# The shadow cone behind a surface atom

An ion that passes a repulsive atom is turned away from it, so a parallel beam leaves an empty region behind the atom. This region is the **shadow cone**. Ions that start from a neighbouring atom are kept out of a range of directions in the same way, and that range is the **blocking cone**. At each question marked *Predict*, write down an answer before reading on.

## 1. Premises and conventions

A projectile of mass $m$, charge $Z_1e$ and laboratory kinetic energy $E=\tfrac12mv^2$ travels along $+z$. An atom of mass $M>m$ and nuclear charge $Z_2e$ is at rest at the origin before the collision. We write $\rho$ for the distance between the two and $r$ for the distance of the projectile from the $z$ axis. The impact parameter $b$ is the value of $r$ long before the collision. In SI units the potential energy is

$$V(\rho)=\frac{k}{\rho},\qquad k=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}>0,\qquad D\equiv\frac{k}{E}. \tag{1}$$

The length $D$ is the separation at which $V$ equals $E$. The beam is observed in the plane $z=d$, a distance $d$ behind the atom. We adopt three premises.

1. **Classical binary collision.** The motion is classical, non-relativistic and elastic. The atom has a definite initial position, and its electrons are left out, so they neither screen the nucleus nor slow the projectile.
2. **Weak deflection.** The laboratory deflection angle satisfies $\theta\ll1$. We work to first order in the force, which means evaluating it on the undeflected path $r=b$, $z=vt$, with the atom at the origin. This is the impulse approximation.
3. **Distant plane.** The impact parameters of interest satisfy $b\ll d$.

## 2. The deflection angle

> **Predict.** Two projectiles have the same charge, energy and impact parameter, but one is four times as heavy as the other. Which is deflected more?

The force has magnitude $k/\rho^2$ and points away from the atom. On the undeflected path $\rho^2=b^2+z^2$, and the transverse component is the fraction $b/\rho$ of the whole:

$$F_\perp(z)=\frac{kb}{(b^2+z^2)^{3/2}}.$$

Newton's second law for the transverse motion is $m\,\mathrm d^2r/\mathrm dt^2=F_\perp$. Putting $z=vt$ turns $\mathrm d^2/\mathrm dt^2$ into $v^2\,\mathrm d^2/\mathrm dz^2$, and $mv^2=2E$, so

$$\frac{\mathrm d^2r}{\mathrm dz^2}=\frac{F_\perp(z)}{2E}=\frac{Db}{2\,(b^2+z^2)^{3/2}}. \tag{2}$$

The longitudinal force changes $v$ by an amount of first order in $k$. Since $F_\perp$ is already of first order, that change enters (2) at second order and is dropped under premise 2.

An antiderivative of $(b^2+z^2)^{-3/2}$ is $z/\bigl(b^2\sqrt{b^2+z^2}\bigr)$, which tends to $-1/b^2$ as $z\to-\infty$. The incoming path is parallel to the axis, so one integration of (2) gives the slope

$$\frac{\mathrm dr}{\mathrm dz}=\frac{D}{2b}\left(1+\frac{z}{\sqrt{b^2+z^2}}\right). \tag{3}$$

As $z\to+\infty$ the bracket tends to 2. A small slope equals the angle it makes with the axis, so

$$\theta=\frac{D}{b}=\frac{k}{Eb}. \tag{4}$$

The two projectiles are deflected equally. The heavier one is half as fast and collects twice the transverse momentum $\Delta p=2k/(bv)$, but its forward momentum $mv$ is also twice as large.

> **Predict.** The atom is free to recoil. Does its mass $M$ enter (4)?

By Newton's third law the atom receives transverse momentum $-\Delta p$, and so acquires the speed $\Delta p/M=(m/M)\theta v$. By (3) the deflection builds up over a path of order $b$, or a time of order $b/v$. In that time the atom moves by about $(m/M)\theta b$. Because $m<M$ and $\theta\ll1$, this shift is small against $b$, and it alters the deflection at second order. The first-order angle (4) contains neither mass.

## 3. Where a trajectory crosses the plane

> **Predict.** Far behind the atom the path is almost straight. If you extend that straight line backwards, at which $z$ does it meet the incoming line $r=b$?

An antiderivative of the bracket in (3) is $z+\sqrt{b^2+z^2}$, which vanishes as $z\to-\infty$. A second integration, up to $z=d$, therefore gives

$$r=b+\frac{D}{2b}\left(d+\sqrt{d^2+b^2}\right).$$

Premise 3 lets us expand the root:

$$d+\sqrt{d^2+b^2}=2d\left(1+\frac{b^2}{4d^2}+\dots\right).$$

Keeping the leading term, we obtain the map from impact parameter to arrival radius:

$$\boxed{\,r(b)=b+\theta d=b+\frac{kd}{Eb}=b+\frac{Dd}{b}\,} \tag{5}$$

This is a straight line of slope $\theta$ that leaves $r=b$ at $z=0$. Seen from the distant plane, the trajectory has a single kink abreast of the atom.

## 4. The radius of the shadow

> **Predict.** Sketch $r(b)$. Does aiming closer to the atom bring the projectile closer to the axis in the plane $z=d$?

The two terms of (5) compete. At large $b$ the first dominates, and the projectile arrives far out because it started far out. At small $b$ the second dominates, and the projectile arrives far out because it was deflected more strongly. The derivatives are

$$\frac{\mathrm dr}{\mathrm db}=1-\frac{Dd}{b^2},\qquad \frac{\mathrm d^2r}{\mathrm db^2}=\frac{2Dd}{b^3}>0.$$

The first derivative vanishes at $b_c=\sqrt{Dd}$, and the positive second derivative makes this point the minimum over all $b>0$. There the two terms of (5) are equal, each being $\sqrt{Dd}$. The smallest arrival radius is the radius of the shadow:

$$\boxed{\,R=2\sqrt{Dd}=2\sqrt{\frac{kd}{E}},\qquad b_c=\frac R2\,} \tag{6}$$

Aiming closer thus helps down to $b=R/2$, and below that value the arrival point moves outwards again.

Three consequences follow from (6). At a given laboratory energy, $R$ is independent of both masses. Multiplying the energy by four halves $R$. The boundary $R^2=4Dd$, traced as $d$ varies, is a paraboloid of revolution, despite the name "cone".

An empty region opens behind the atom, bounded by the curve $r=2\sqrt{Dz}$, which none of the five plotted trajectories crosses. They are obtained by integrating (3) with $\sqrt{D/d}$ = 0.0185, and the units $d$ for $z$ and $R$ for $r$ greatly exaggerate their angles. The trajectory with $b=R/2$ grazes the boundary in the plane $z=d$, while those aimed either closer to the atom or farther from it arrive farther out.

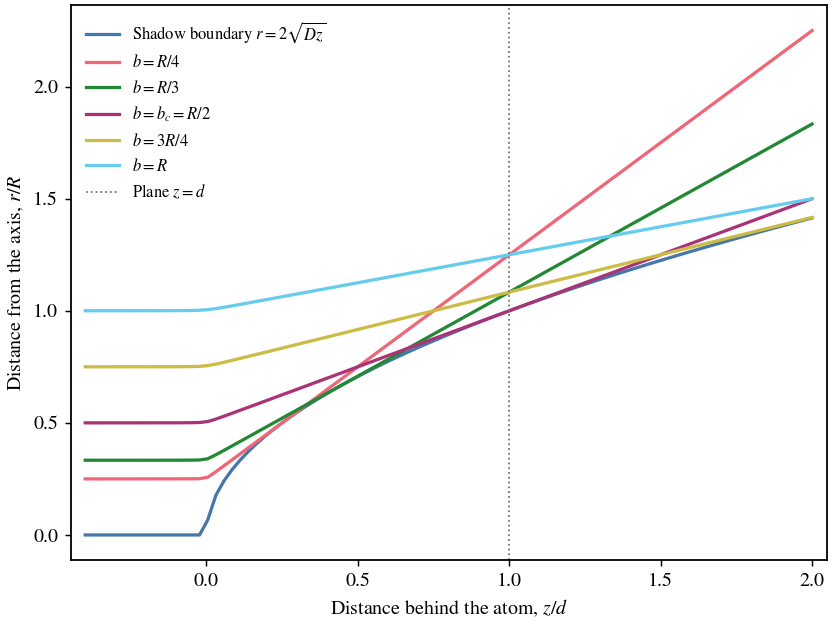

We must still check that the trajectory at the edge obeys the premises. Its deflection is $\theta_c=D/b_c=\sqrt{D/d}$, and the ratio $b_c/d$ is also $\sqrt{D/d}$. Premises 2 and 3 therefore reduce at the edge to the single condition

$$\sqrt{D/d}\ll1. \tag{7}$$

## 5. The flux around the shadow

> **Predict.** How many impact parameters lead to a given radius $r>R$? What happens to the flux as $r$ approaches $R$ from outside?

Multiply (5) by $b$ and use $Dd=R^2/4$. The result is the quadratic $b^2-rb+R^2/4=0$, with roots

$$b_\pm=\frac{r\pm w}{2},\qquad w\equiv\sqrt{r^2-R^2}. \tag{8}$$

There is no real root for $r<R$. For $r>R$ there are two: an outer trajectory $b_+$ with the smaller deflection and an inner trajectory $b_-$ with the larger.

Let the incident beam have a uniform flux $J_0$, counted as particles per unit area and time. The particles that enter through a ring of area $2\pi b\,|\mathrm db|$ cross the plane $z=d$ in a ring of area $2\pi r\,\mathrm dr$. Particle number is conserved and the two branches add, so the flux $J$ through the plane obeys

$$f(r)\equiv\frac{J(r)}{J_0}=\sum_\pm\frac{b_\pm}{r}\left|\frac{\mathrm db_\pm}{\mathrm dr}\right|. \tag{9}$$

Since $\mathrm dw/\mathrm dr=r/w$, differentiating and squaring (8) give

$$\frac{\mathrm db_\pm}{\mathrm dr}=\frac12\left(1\pm\frac rw\right)=\pm\frac{b_\pm}{w},\qquad b_+^2+b_-^2=\frac{r^2+w^2}{2}.$$

The sum (9) is then $(b_+^2+b_-^2)/(rw)=(r^2+w^2)/(2rw)$. Thus $f=0$ for $r<R$, and

$$\boxed{\,f(r)=\frac{2r^2-R^2}{2r\sqrt{r^2-R^2}}\quad\text{for } r>R\,} \tag{10}$$

The product of the roots is $b_+b_-=Dd$, so the inner trajectory is deflected by $D/b_-=b_+/d$. As $b_+<r$, both branches satisfy premises 2 and 3 when $r\ll d$, and this is the range of (10).

The excess $f-1=(r-w)^2/(2rw)$ is positive and tends to zero for $r\gg R$. Close to the edge, put $r=R+\delta$ with $0<\delta\ll R$. The numerator of (10) tends to $R^2$ and the denominator to $2R\sqrt{2R\delta}$, so

$$f\simeq\sqrt{\frac{R}{8\delta}}. \tag{11}$$

The shadow has a bright rim with an inverse square-root peak. The peak arises because $\mathrm dr/\mathrm db=0$ at $b_c$: a band of impact parameters is squeezed into a much narrower band of arrival radii.

> **Predict.** The flux diverges at the rim. Is the number of particles there finite? Does the rim make up for all the particles missing from the disc of area $\pi R^2$?

A particle arrives inside a circle of radius $r$ when $b_-<b<b_+$. The rate of such arrivals is

$$N(r)=J_0\pi\,(b_+^2-b_-^2)=J_0\pi r\sqrt{r^2-R^2}. \tag{12}$$

This is finite and goes to zero as $r\to R$, so the peak is integrable. For $R\ll r\ll d$, expanding the root gives $N\simeq J_0\pi(r^2-R^2/2)$, whereas an undisturbed beam would give $J_0\pi r^2$. The excess between $R$ and $r$ therefore makes up for half of the missing rate $J_0\pi R^2$.

The other half has been pushed across the circle. By (5) the outer trajectories arriving near $r$ are displaced outwards by about $R^2/(4r)$. Multiplied by the circumference $2\pi r$, this displacement sweeps the area $\pi R^2/2$.

## 6. A check with the full orbits

> **Predict.** Projectiles with $b$ of order $D$ are deflected through large angles and violate premise 2. Can they enter the shadow?

We answer this for a fixed atom, $M\to\infty$, dropping premises 2 and 3. Let $\varphi$ be the polar angle measured from the negative $z$ axis, so that $r=\rho\sin\varphi$ and $z=-\rho\cos\varphi$. The angular momentum $L=mvb$ is conserved in a central field. Binet's orbit equation for $u=1/\rho$ in the potential (1) reads

$$\frac{\mathrm d^2u}{\mathrm d\varphi^2}+u=-\frac{mk}{L^2}=-\frac{D}{2b^2}.$$

The projectile comes from infinity with $\rho\sin\varphi\to b$, so $u=0$ and $\mathrm du/\mathrm d\varphi=1/b$ at $\varphi=0$. The solution with these initial values is

$$u=\frac{\sin\varphi}{b}-\frac{D}{2b^2}\,(1-\cos\varphi).$$

Multiplying by $\rho b^2$ and using $\rho(1-\cos\varphi)=\rho+z$ gives

$$b^2-rb+\frac D2\,(\rho+z)=0.$$

A point that lies on an orbit must give a real root $b$, which requires $r^2\ge2D(\rho+z)$. Write $r^2=(\rho-z)(\rho+z)$ and divide by $\rho+z$, which is positive behind the atom. The condition becomes $\rho\ge z+2D$. Squaring it at $z=d$ gives $r^2\ge4D(d+D)$, with equality at the double root $b=r/2$. The shadow radius of the full orbits is therefore

$$R_{\text{full}}=2\sqrt{D(d+D)}=R\sqrt{1+\frac Dd}. \tag{13}$$

No orbit around a fixed atom enters the shadow, whatever its deflection. Since $\sqrt{1+D/d}<1+D/(2d)$, the radius (13) exceeds (6) by a fraction smaller than $D/(2d)$.

## 7. Other power laws

Return to premises 1 to 3, but replace (1) by $V=C/\rho^s$ with $C>0$ and $s>0$.

> **Predict.** For $s=1$ the radius grows as $d^{1/2}$. Does a steeper potential make it grow faster or more slowly?

The force has magnitude $sC/\rho^{s+1}$, and its transverse part is $F_\perp=sCb/(b^2+z^2)^{(s+2)/2}$. Integrate $\mathrm d^2r/\mathrm dz^2=F_\perp/(2E)$ over the whole path, substituting $z=b\xi$:

$$\theta=\frac{sC}{2Eb^s}\int_{-\infty}^{\infty}\frac{\mathrm d\xi}{(1+\xi^2)^{(s+2)/2}}.$$

The integral is Euler's beta integral and equals $\sqrt\pi\,\Gamma\bigl(\tfrac{s+1}{2}\bigr)/\Gamma\bigl(\tfrac s2+1\bigr)$. With $\Gamma\bigl(\tfrac s2+1\bigr)=\tfrac s2\,\Gamma\bigl(\tfrac s2\bigr)$ we find

$$\theta=\frac{\gamma_sC}{Eb^s},\qquad \gamma_s=\sqrt\pi\,\frac{\Gamma\bigl(\frac{s+1}{2}\bigr)}{\Gamma\bigl(\frac s2\bigr)}. \tag{14}$$

In particular $\gamma_1=1$, which recovers (4), while $\gamma_2=\pi/2$ and $\gamma_3=2$.

Next we need the arrival radius. The change of slope $F_\perp\,\mathrm dz/(2E)$ acquired at $z$ acts over the remaining distance $d-z$, so

$$r-b=\frac1{2E}\int_{-\infty}^{d}(d-z)F_\perp\,\mathrm dz=\theta d+\frac1{2E}\int_d^\infty(z-d)F_\perp\,\mathrm dz.$$

In the second form the range was extended to $+\infty$ and the added piece subtracted; the integral of $zF_\perp$ over the whole line vanishes because $F_\perp$ is even in $z$. Using $F_\perp<sCb/z^{s+2}$ bounds the last term by $Cb/[2(s+1)Ed^s]$. That is the fraction $(b/d)^{s+1}/[2(s+1)\gamma_s]$ of $\theta d$, and premise 3 lets us drop it. Hence

$$r(b)=b+\frac{\gamma_sCd}{Eb^s}.$$

Setting $\mathrm dr/\mathrm db=1-s\gamma_sCd/(Eb^{s+1})$ to zero fixes $b_c$. At that point the second term of $r(b)$ equals $b_c/s$, so

$$\boxed{\,b_c=\left(\frac{s\gamma_sCd}{E}\right)^{1/(s+1)},\qquad R=\frac{s+1}{s}\,b_c\propto d^{\,1/(s+1)}\,} \tag{15}$$

The premises hold at the edge when $b_c/d$ and $\theta_c=b_c/(sd)$ are both small. A steeper potential gives a shadow that widens more slowly with distance, and the masses are again absent.

> **Predict.** Does the exponent of the rim peak also depend on $s$?

At the minimum, $\mathrm d^2r/\mathrm db^2=(s+1)/b_c$. Taylor expansion gives $\delta=r-R\simeq(s+1)(b-b_c)^2/(2b_c)$, and so $|\mathrm dr/\mathrm db|\simeq\sqrt{2(s+1)\delta/b_c}$ on each branch. Inserting two equal branches into (9), with $b_c/R=s/(s+1)$, yields

$$f\simeq\frac{\sqrt{2s^3}}{(s+1)^2}\sqrt{\frac R\delta}. \tag{16}$$

The coefficient depends on $s$ and reduces to that of (11) at $s=1$. The inverse square root is the same for every $s$, because it follows from the quadratic minimum of $r(b)$.

## 8. From shadowing to blocking

Return to the Coulomb potential and replace the parallel beam by a point source on the axis at $z=-d$. The source is an atom from which projectiles leave with energy $E$, and we take its emission to be uniform per unit solid angle near the axis. Its own repulsion acts along the outgoing paths and does not bend them. The atom at the origin is now the blocker, and a detector at a distance much larger than $d$ records the final direction.

> **Predict.** The shadow radius grows with $d$. Does a more distant blocker hide a wider or a narrower range of directions?

A projectile launched at a small angle $\alpha$ to the axis passes the blocker with impact parameter $b=\alpha d$. It gathers its deflection from $z=-d$ onwards. By (3), the change of slope between $z=-d$ and $z=+\infty$ is

$$\frac{D}{2b}\left(1+\frac{d}{\sqrt{d^2+b^2}}\right)\simeq\frac Db\qquad(b\ll d).$$

The deflection points away from the axis and adds to the launch angle. The final angle is

$$\psi=\alpha+\frac{D}{\alpha d}=\frac{r(\alpha d)}{d},$$

where $r(b)$ is the function (5). The minimum found in Section 4 carries over, and the half-angle of the blocking cone is

$$\boxed{\,\psi_c=\frac Rd=2\sqrt{\frac{k}{Ed}}\,} \tag{17}$$

It is reached at $\alpha=\psi_c/2$ and holds under condition (7). A more distant blocker hides a narrower range, since $R$ grows as $d^{1/2}$ and is divided by $d$.

For small angles the ring of solid angle $2\pi\alpha\,|\mathrm d\alpha|$ maps into $2\pi\psi\,\mathrm d\psi$. This is the counting of (9) with every length divided by $d$. The yield per unit solid angle, relative to that without a blocker, is therefore zero for $\psi<\psi_c$ and

$$Y(\psi)=\frac{2\psi^2-\psi_c^2}{2\psi\sqrt{\psi^2-\psi_c^2}}\qquad(\psi_c<\psi\ll1). \tag{18}$$

## 9. Illustration: protons leaving Ni(110)

We model the crystal as a face-centred cubic lattice of bare nuclei at rest on their ideal sites, with $Z_2$ = 28, $M$ = 58.69 amu and an assumed cube edge $a$ = 0.35 nm. The results below belong to this model. Protons with $Z_1$ = 1, $m$ = 1.007 amu and energy $E_0$ = 500 keV enter along the inward surface normal. They scatter once from a second-layer atom, which acts as the source, and leave past one neighbour in the top layer, which acts as the blocker.

The outward normal is $(1,1,0)/\sqrt2$, and the atomic layers are $a/(2\sqrt2)$ apart. The nearest-neighbour vector $(a/2)(1,0,1)$ has length $d=a/\sqrt2$ and normal component $a/(2\sqrt2)=d/2$, so it joins a second-layer atom to a top-layer atom. This $[101]$ direction is the blocking axis. The cosine of its angle to the normal is $1/2$, so it lies 60° from the normal. A proton sent along it has been scattered through $\chi$ = 120°.

> **Predict.** Which energy belongs in (17)? Can the masses affect the blocking angle after all?

The energy in (17) is the one with which the proton meets the blocker, after it has lost energy to the recoiling source atom. Let $p_0$ and $p$ be its momenta before and after that collision, and put $\mu=m/M$. Momentum conservation gives the atom a squared momentum $p_0^2+p^2-2p_0p\cos\chi$. Energy conservation then requires

$$p_0^2-p^2=\mu\,(p_0^2+p^2-2p_0p\cos\chi).$$

With $x=p/p_0$ this becomes $(1+\mu)x^2-2\mu x\cos\chi-(1-\mu)=0$. For $\mu<1$ it has one positive root, and

$$\frac{E}{E_0}=x^2=\left(\frac{\mu\cos\chi+\sqrt{1-\mu^2\sin^2\chi}}{1+\mu}\right)^2. \tag{19}$$

The masses thus enter the blocking angle through the outgoing energy. We take the value of (19) on the axis as the energy of the uniform source of Section 8. Equations (1), (6), (17) and (19) then give:

| Quantity | Value |
|---|---|
| Source–blocker distance $d$ | 0.247 nm |
| Coulomb strength $k$ | 40.3 eV nm |
| Energy ratio $E/E_0$ | 0.950 |
| Outgoing energy $E$ | 475 keV |
| Length $D=k/E$ | 0.0849 pm |
| Impact parameter at the edge, $b_c$ | 4.58 pm |
| Shadow radius $R$ at distance $d$ | 9.17 pm |
| Blocking half-angle $\psi_c$ | 2.12° |

The parameter in condition (7) is $\sqrt{D/d}$ = 0.0185, which is small against 1 as required. Outside the cone, (18) gives these yields:

| $\psi/\psi_c$ | Angle $\psi$ from the axis | Relative yield $Y$ |
|---|---|---|
| 1.01 | 2.14° | 3.63 |
| 1.1 | 2.33° | 1.41 |
| 1.5 | 3.18° | 1.04 |
| 2 | 4.24° | 1.01 |

Consider a detector swept through the $[101]$ direction in the plane that contains the surface normal. In this model it receives no protons from the source atom between 57.9° and 62.1° from the normal. The dark range has a full width of 4.24° and is bounded on each side by an inverse square-root peak.